\section*{Question}

\textbf{What controls the division of a dopant between grains and saturable boundary sites?}

I am modelling an annealed, boron-doped polysilicon layer with grains a few tens of nanometres across. It has boundary area $S_v$ per volume, $N_s$ trapping sites per boundary area and $N_L$ lattice sites per volume. With total dopant concentration $N$, binding energy $E$ and $K=\exp(E/kT)$, I get for the concentration $N_g$ inside the grains
\begin{equation}\label{eq:quad}
K N_g^2+(N_L+KS_vN_s-KN)\,N_g-NN_L=0 .
\end{equation}
I can solve this, but the root tells me little. Which combinations of parameters matter, what happens when each is small or large, and where are the crossovers? If the boron binds weakly, can fine grains still lose much of it to their boundaries, and do I need to keep the saturation of the sites?

\section*{Answer}

Two dimensionless numbers, $n=KN/N_L$ and $s=KS_vN_s/N_L$, fix the fraction of the dopant that stays in the grains. The crossover in doping lies at $n=1+s$ and the crossover in grain size at $s=1+n$. Saturation raises the in-grain fraction by a relative amount of at most $n/4$.

\subsection*{Premises and the balance}

Take a closed layer in equilibrium at uniform temperature $T$, with $k$ Boltzmann's constant. Each dopant atom occupies either a lattice site in a grain or one of a set of identical boundary sites, and a site holds at most one atom. The atoms do not interact, electrostatically or otherwise, and form no precipitates. A boundary site lies lower in energy by a constant $E>0$, and the entropy is purely configurational. The boundaries have zero thickness, so all concentrations refer to the same volume. The grains are cubes of edge $\ell$, each sharing its six faces with neighbours, so $S_v=3/\ell$.

Let $M=S_vN_s$ be the number of boundary sites per volume and $\theta$ their occupied fraction. Equating the chemical potentials of the two ideal lattice gases gives
\begin{equation}\label{eq:mu}
kT\ln\frac{N_g}{N_L-N_g}=-E+kT\ln\frac{\theta}{1-\theta}.
\end{equation}
For dilute grains, $N_g\ll N_L$, replace $N_L-N_g$ by $N_L$. The occupancy and the conservation of dopant then read
\begin{equation}\label{eq:balance}
\theta=\frac{N_g}{N_*+N_g},\qquad N=N_g+M\theta,\qquad N_*=\frac{N_L}{K}.
\end{equation}
Here $N_*$ is the in-grain concentration at which half the boundary sites are filled. Clearing the denominator reproduces your Eq.~\eqref{eq:quad}. The product of its roots is $-NN_*<0$, so one root is positive, and by Eq.~\eqref{eq:balance} that root is smaller than $N$.

\subsection*{Dimensional analysis}

The seven quantities $N_g$, $N$, $N_L$, $S_v$, $N_s$, $E$ and $kT$ involve two dimensions, length and energy. Buckingham's theorem therefore allows five groups, which can be chosen as $N_g/N$, $N/N_L$, $S_vN_s/N_L$, $N_s/N_L^{2/3}$ and $E/kT$.

Equation~\eqref{eq:balance} removes two of them: $S_v$ and $N_s$ enter through their product, and $N_L$ and $K$ through their ratio. Measure concentrations in units of $N_*$ and let $f$ be the in-grain fraction:
\begin{equation}\label{eq:groups}
n=\frac{N}{N_*},\qquad s=\frac{M}{N_*},\qquad f=\frac{N_g}{N},\qquad x=\frac{N_g}{N_*}=nf .
\end{equation}
The balance becomes
\begin{equation}\label{eq:scaled}
n=x+\frac{sx}{1+x},\qquad\text{or}\qquad nf^2+(1+s-n)f-1=0,
\end{equation}
with the solution
\begin{equation}\label{eq:root}
f=\frac{\sqrt{\Delta}-(1+s-n)}{2n},\qquad \Delta=(1+s-n)^2+4n .
\end{equation}
Layers with equal $n$ and $s$ thus have equal $f$. For example, doubling $K$ while halving $N$ and doubling $\ell$ leaves the division unchanged.

The discriminant is symmetric in $n$ and $s$, as its factorisation shows:
\begin{equation}\label{eq:factor}
\Delta=\left[1+(\sqrt{s}+\sqrt{n})^2\right]\left[1+(\sqrt{s}-\sqrt{n})^2\right].
\end{equation}
The apparent pole of Eq.~\eqref{eq:root} at $n=0$ cancels, so the singularities of $f$ in a complex parameter are the branch points where $\Delta=0$. A series in powers of that parameter converges up to the nearest branch point, and a series in inverse powers converges beyond the farthest. I define the crossovers as the moduli of these branch points.

\subsection*{Small and large doping}

At small $n$, Eq.~\eqref{eq:scaled} expands as $n=(1+s)x-sx^2+O(x^3)$. Inverting this series gives
\begin{equation}\label{eq:smalln}
f=\frac{1}{1+s}+\frac{s\,n}{(1+s)^3}+O(n^2).
\end{equation}
The first term is the linear partition law, in which boundaries and grains share the dopant in the ratio $s:1$ whatever the doping. The correction is positive because occupied sites cannot accept further atoms.

The departure from the linear law can be bounded without a series. Rearranging the quadratic in Eq.~\eqref{eq:scaled} and using $0<f<1$ gives, for every $s>0$,
\begin{equation}\label{eq:bound}
0<(1+s)f-1=nf(1-f)\le\frac{n}{4}.
\end{equation}

At large $n$, write the balance as $x=n-s+s/(1+x)$ and insert $x\simeq n$ on the right:
\begin{equation}\label{eq:largen}
f=1-\frac{s}{n}+\frac{s}{n^2}+O(n^{-3}),\qquad N_g\simeq N-M+\frac{MN_*}{N}.
\end{equation}
The boundaries now remove a fixed amount $M$, less the sites that remain empty, whose fraction is $N_*/N$ to leading order.

The zeros of $\Delta$ in $n$ are $s-1\pm2i\sqrt{s}$, both of modulus $1+s$. The two series therefore meet at
\begin{equation}\label{eq:Nc}
n=1+s,\qquad\text{that is,}\qquad N_c=N_*+M .
\end{equation}
There the quadratic reduces to $nf^2=1$, so $f=(1+s)^{-1/2}$, the geometric mean of the two limiting values $1/(1+s)$ and $1$.

For $s\gg1$ the crossover is $N_c\simeq M$, and saturation begins when the dopant atoms outnumber the boundary sites. For $s\ll1$ it is $N_c\simeq N_*\gg M$, so the atoms can outnumber the sites while most sites stay empty. Half occupancy, $x=1$, occurs at $N=N_*+M/2$.

Compared with a layer of small $s$, which keeps most of its dopant in the grains at any doping, a layer of large $s$ keeps little until its boundary sites fill. The figure shows the root \eqref{eq:root} against $n$ for $s=0.1$, $10$ and $100$, with a vertical line at each crossover $n=1+s$. Each curve starts on the plateau $1/(1+s)$ of the linear law and rises towards $1$, passing its crossover halfway up on the logarithmic scale.

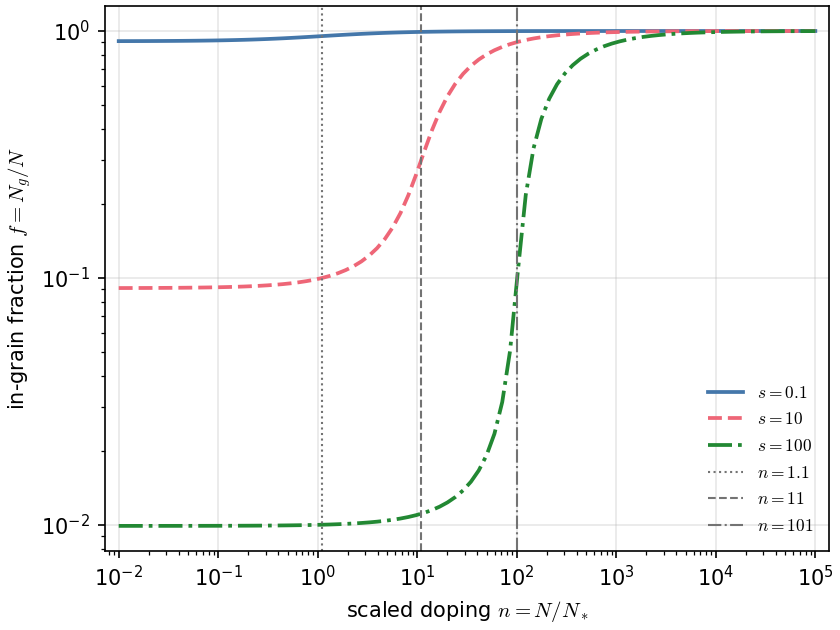

\subsection*{Coarse and fine grains}

Grain size and boundary site density enter through $s=\ell_*/\ell$, where $\ell_*=3KN_s/N_L$. For small $s$, iterate $x=n-sx/(1+x)$ twice, starting from $x=n$:
\begin{equation}\label{eq:smalls}
f=1-\frac{s}{1+n}+\frac{s^2}{(1+n)^3}+O(s^3).
\end{equation}
The boundary share $1-f$ falls as $1/\ell$ in coarse grains. The second-order term accounts for the depletion of the grains that feed the boundaries.

For large $s$, write the quadratic as $f=1/(1+s-n+nf)$. Since $nf$ is of order $1/s$,
\begin{equation}\label{eq:larges}
f=\frac{1}{s}+\frac{n-1}{s^2}+O(s^{-3}).
\end{equation}
In fine grains $N_g\simeq N\ell/\ell_*$ is thus proportional to the grain size. The leading correction changes sign at $n=1$.

By the symmetry of $\Delta$, the branch points in $s$ have modulus $1+n$, so the crossover lies at
\begin{equation}\label{eq:lc}
s=1+n,\qquad\text{that is,}\qquad \ell_c=\frac{3N_s}{N_*+N}.
\end{equation}
Setting $f=1/2$ in Eq.~\eqref{eq:scaled} locates equal division at $s=1+n/2$, or $M=N_*+N/2$.

The two crossover lines cut the $(n,s)$ plane into three regions. The saturated series \eqref{eq:largen} converges for $n>1+s$ and the fine-grain series \eqref{eq:larges} for $s>1+n$. In the strip $|n-s|<1$ between them, Eqs.~\eqref{eq:smalln} and \eqref{eq:smalls} both converge.

\subsection*{Weak and strong binding}

Changing $K$, through $E$ or $T$, scales $n$ and $s$ together at fixed $n/s=N/M$. Changing $N_L$ acts in the same way as changing $1/K$. When both groups are small, expanding Eq.~\eqref{eq:smalls} in $n$ gives
\begin{equation}\label{eq:smallK}
f=1-\frac{KM}{N_L}+\frac{K^2M(M+N)}{N_L^2}+O(K^3).
\end{equation}

Strong binding means $N_*\to0$ at fixed $N$ and $M$, and there are three cases. For $N<M$, iterate $N_g=NN_*/(M-N+N_*+N_g)$. For $N=M$, solve $N_g^2+N_*N_g=MN_*$. For $N>M$, iterate $N_g=N-M+MN_*/(N_*+N_g)$. The results are
\begin{equation}\label{eq:largeK}
N_g\simeq
\begin{cases}
\dfrac{NN_*}{M-N}\left[1-\dfrac{MN_*}{(M-N)^2}\right], & N<M,\\[2ex]
\sqrt{MN_*}-\dfrac{N_*}{2}, & N=M,\\[2ex]
N-M+\dfrac{MN_*}{N-M}, & N>M.
\end{cases}
\end{equation}
The limit is the broken line $N_g=\max(0,N-M)$. To see how its corner is rounded, solve the balance for $N_g+N_*$:
\begin{equation}\label{eq:corner}
N_g+N_*=\sqrt{MN_*}\left(z+\sqrt{1+z^2}\right),\qquad z=\frac{N-M+N_*}{2\sqrt{MN_*}}.
\end{equation}
The rounding extends over $|z|\lesssim1$, a half-width in $N$ of $2\sqrt{MN_*}=2M/\sqrt{s}$. A sharp threshold at $N=M$ therefore requires $s\gg1$.

By Eq.~\eqref{eq:factor}, $\Delta$ vanishes at $K=-K_1$ and $K=-K_2$, where
\begin{equation}\label{eq:window}
K_1=\frac{N_L}{(\sqrt{M}+\sqrt{N})^2},\qquad K_2=\frac{N_L}{(\sqrt{M}-\sqrt{N})^2}.
\end{equation}
This crossover is a window: the weak-binding series converges for $K<K_1$ and the series in $1/K$ for $K>K_2$. At $N=M$ the upper edge moves to infinity, and the half-integer power in Eq.~\eqref{eq:largeK} takes over. Equal division occurs at the temperature
\begin{equation}\label{eq:Thalf}
T_{1/2}=\frac{E}{k\ln\left[N_L/(M-N/2)\right]},
\end{equation}
provided that $0<M-N/2<N_L$.

\subsection*{Local scaling exponents}

Equation~\eqref{eq:balance} gives $\mathrm{d}\theta=\theta(1-\theta)(\mathrm{d}\ln N_g+\mathrm{d}\ln K)$ and $M\theta/N_g=s(1-\theta)$. Differentiate the conservation law, divide by $N_g$ and put $w=s(1-\theta)^2$:
\begin{equation}\label{eq:exponents}
\mathrm{d}\ln N_g=\frac{1+s(1-\theta)}{1+w}\,\mathrm{d}\ln N-\frac{s(1-\theta)}{1+w}\,\mathrm{d}\ln M-\frac{w}{1+w}\,\mathrm{d}\ln K .
\end{equation}
Since $s(1-\theta)>w>0$, the fraction $f$ rises monotonically with doping, grain size and temperature. At fixed $N$ and $M$ the apparent activation energy of $N_g$ is
\begin{equation}\label{eq:Ea}
E_a=-\frac{\partial\ln N_g}{\partial(1/kT)}=\frac{w}{1+w}\,E .
\end{equation}
It is smaller than $E$, and at low temperature it tends to $E$, $E/2$ and $0$ in the three cases of Eq.~\eqref{eq:largeK}.

At high temperature $K\to1$, so the boundaries keep a finite share of the dopant. The in-grain concentration approaches its $K=1$ value with the relative correction $-[w/(1+w)]\,E/kT$, where $w$ is evaluated at $K=1$.

\subsection*{The correction to diluteness}

Keeping $N_L-N_g$ in Eq.~\eqref{eq:mu} gives $\theta=x/(1+\lambda x)$ with $\lambda=1-1/K$. The balance becomes $1=f+sf/(1+\lambda nf)$, which is Eq.~\eqref{eq:scaled} with the same $s$ and with
\begin{equation}\label{eq:nondilute}
n\;\to\;\lambda n=n-\frac{N}{N_L}.
\end{equation}
By Eq.~\eqref{eq:smalln}, this lowers $f$ by $s(N/N_L)/(1+s)^3$ to first order in $n$, which is $1/K$ times the saturation correction. It also multiplies the crossover doping $N_c$ by $K/(K-1)$.

\subsection*{Numbers for weakly segregating boron}

For a model of boron in polysilicon, assume $N_L=5 \times 10^{22}\,\mathrm{cm^{-3}}$, $N_s=5 \times 10^{14}\,\mathrm{cm^{-2}}$ and a weak binding energy $E=0.25\,\mathrm{eV}$. All the results below belong to this model. As reference conditions take $\ell=30\,\mathrm{nm}$, $T=1200\,\mathrm{K}$ and $N=10^{20}\,\mathrm{cm^{-3}}$.

Then $K=11.2$, $N_*=4.46 \times 10^{21}\,\mathrm{cm^{-3}}$ and $M=5.00 \times 10^{20}\,\mathrm{cm^{-3}}$. The first row of the table is the reference case, and each later row changes one condition. The last three columns give $f$ from the linear law, from the two terms of Eq.~\eqref{eq:smalln} and from the root \eqref{eq:root}.

\begin{center}
\begin{tabular}{ccccccccc}
\hline
$\ell$ (nm) & $T$ (K) & $N$ ($\mathrm{cm^{-3}}$) & $n$ & $s$ & $\theta$ & linear & two terms & root\\
\hline
$30$ & $1200$ & $10^{20}$ & $0.0224$ & $0.112$ & $0.0198$ & $0.8991$ & $0.9010$ & $0.9009$\\
$10$ & $1200$ & $10^{20}$ & $0.0224$ & $0.337$ & $0.0166$ & $0.7482$ & $0.7513$ & $0.7513$\\
$300$ & $1200$ & $10^{20}$ & $0.0224$ & $0.0112$ & $0.0217$ & $0.9889$ & $0.9891$ & $0.9891$\\
$30$ & $1200$ & $10^{18}$ & $2.24 \times 10^{-4}$ & $0.112$ & $2.02 \times 10^{-4}$ & $0.8991$ & $0.8991$ & $0.8991$\\
$30$ & $1200$ & $5 \times 10^{20}$ & $0.112$ & $0.112$ & $0.0924$ & $0.8991$ & $0.9083$ & $0.9076$\\
$30$ & $900$ & $10^{20}$ & $0.0502$ & $0.251$ & $0.0389$ & $0.7993$ & $0.8057$ & $0.8056$\\
\hline
\end{tabular}
\end{center}

Every row has $n<1$ and $s<1$ and so lies in the central strip. The fifth row has as many boron atoms as boundary sites, yet the occupancy is $\theta=0.0924$.

Starting from the reference case and varying one parameter at a time, the crossovers are as follows.
\begin{itemize}
\item \textbf{Doping.} The crossover is $N_c=4.96 \times 10^{21}\,\mathrm{cm^{-3}}$, or $50$ times the reference doping. There $N_g/N_L=\sqrt{1+s}/K=0.094$, and dropping the dilute premise moves the crossover to $5.44 \times 10^{21}\,\mathrm{cm^{-3}}$.
\item \textbf{Grain size.} The crossover is $\ell_c=3.29\,\mathrm{nm}$, so even the finest grains in the table are on the coarse side.
\item \textbf{Temperature.} The edges $K_1$ and $K_2$ correspond to $750\,\mathrm{K}$ and $501\,\mathrm{K}$, with equal division in equilibrium at $T_{1/2}=616\,\mathrm{K}$. The reference temperature lies above this window, on the weak-binding side.
\item \textbf{Binding energy.} Equal division at the reference temperature would need $E=0.487\,\mathrm{eV}$.
\end{itemize}

In the reference case, Eq.~\eqref{eq:exponents} gives $N_g$ a local exponent of $1.002$ in $N$ and $0.099$ in $\ell$. The apparent activation energy is $E_a=24.3\,\mathrm{meV}$.

The boundaries of this model hold $9.91\,\%$ of the boron at $\ell=30\,\mathrm{nm}$ and $24.9\,\%$ at $\ell=10\,\mathrm{nm}$. In the reference case the root exceeds the linear law by a relative $0.20\,\%$. By Eq.~\eqref{eq:bound}, at this doping and temperature you can drop saturation and use $N_g=N/(1+KS_vN_s/N_L)$ with a relative error of at most $n/4=0.56\,\%$, whatever the grain size.